A resist film holds a cosine acid pattern of contrast $V$ (amplitude over mean). It is baked for $t=60$ s while the acid diffuses with constant $D=0.8\ \mathrm{nm^2/s}$ and disappears everywhere at a first-order rate $\lambda$. In this model the polymer records the deprotection dose, the time integral of local acid concentration times a rate constant. A transfer is the factor by which a later contrast differs from $V$. At what pitch do acid and dose reach the same transfer $c$?

Let $u$ be the elapsed fraction of the bake, $s=Dt(2\pi/p)^2$ for pitch $p$, and $q=\lambda t$. Diffusion multiplies the acid contrast by $e^{-su}$; loss multiplies all the acid by $e^{-qu}$. The final acid transfer is therefore $e^{-s}$, whereas the dose transfer is an average over writing times:

$$T_\lambda=\langle e^{-su}\rangle,\qquad \text{weight}\propto e^{-qu},\quad 0\le u\le1 .$$

The mean writing time is

$$\bar u=\langle u\rangle=\frac1q-\frac1{e^q-1},$$

with $\bar u\to\tfrac12$ as $q\to0$. Since the exponential is convex, Jensen's inequality gives $T_\lambda\ge e^{-s\bar u}$. Setting $T_\lambda=c$ requires $s\bar u\ge-\ln c$, while the final acid reaches $c$ at $s=-\ln c$. Because $p\propto s^{-1/2}$,

$$\boxed{p_{\rm dose}(c,\lambda)\le\sqrt{\bar u(\lambda)}\;p_{\rm acid}(c)}$$

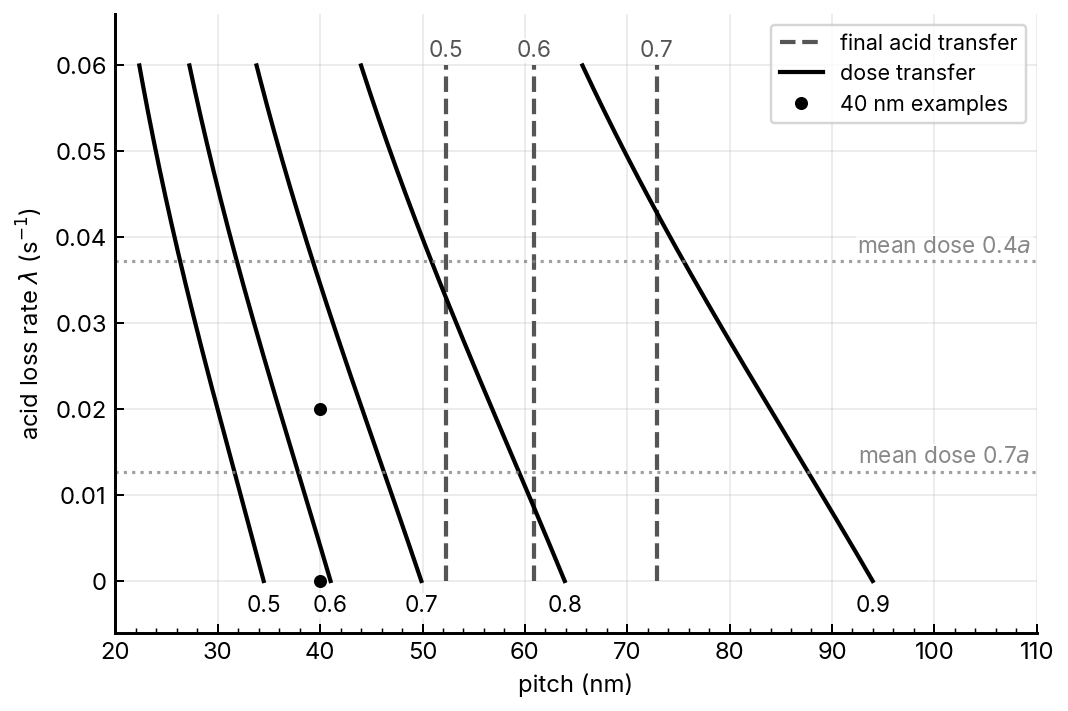

**Dashed lines.** These supply $p_{\rm acid}$. They are vertical because uniform loss cancels from the acid's contrast.

**Solid curves.** At the top of the curves $q=3.6$, so $\bar u=0.250$ and the bound is half the dashed pitch. For $c=0.7$ the dashed line stands at 73 nm, which puts the limit at 36.5 nm. Follow the solid 0.7 curve to its upper end: it stops to the left of that limit. Repeat this for 0.5, where the limit is 26 nm, and the relative shortfall is larger. Stronger blur makes $e^{-su}$ vary more over the bake, so a single mean time represents it less well.

**Points.** The upper one has $s=1.184$ and $q=1.2$, hence $\bar u=0.402$ and $T_\lambda\ge e^{-0.476}=0.62$. Interpolate between the solid curves on either side of it to see how much room the inequality leaves.

**Dotted lines.** These give the price, with $a$ the mean dose without loss. Climb the solid 0.7 curve from its foot to the upper dotted line. The pitch shrinks by about a fifth, but the mean dose falls to $0.4a$. Since contrast is fixed along the curve, the absolute dose modulation falls by the same factor. Loss buys finer pitch at equal relative contrast by discarding the late, blurred part of the exposure to acid, and the early part does not grow to replace it.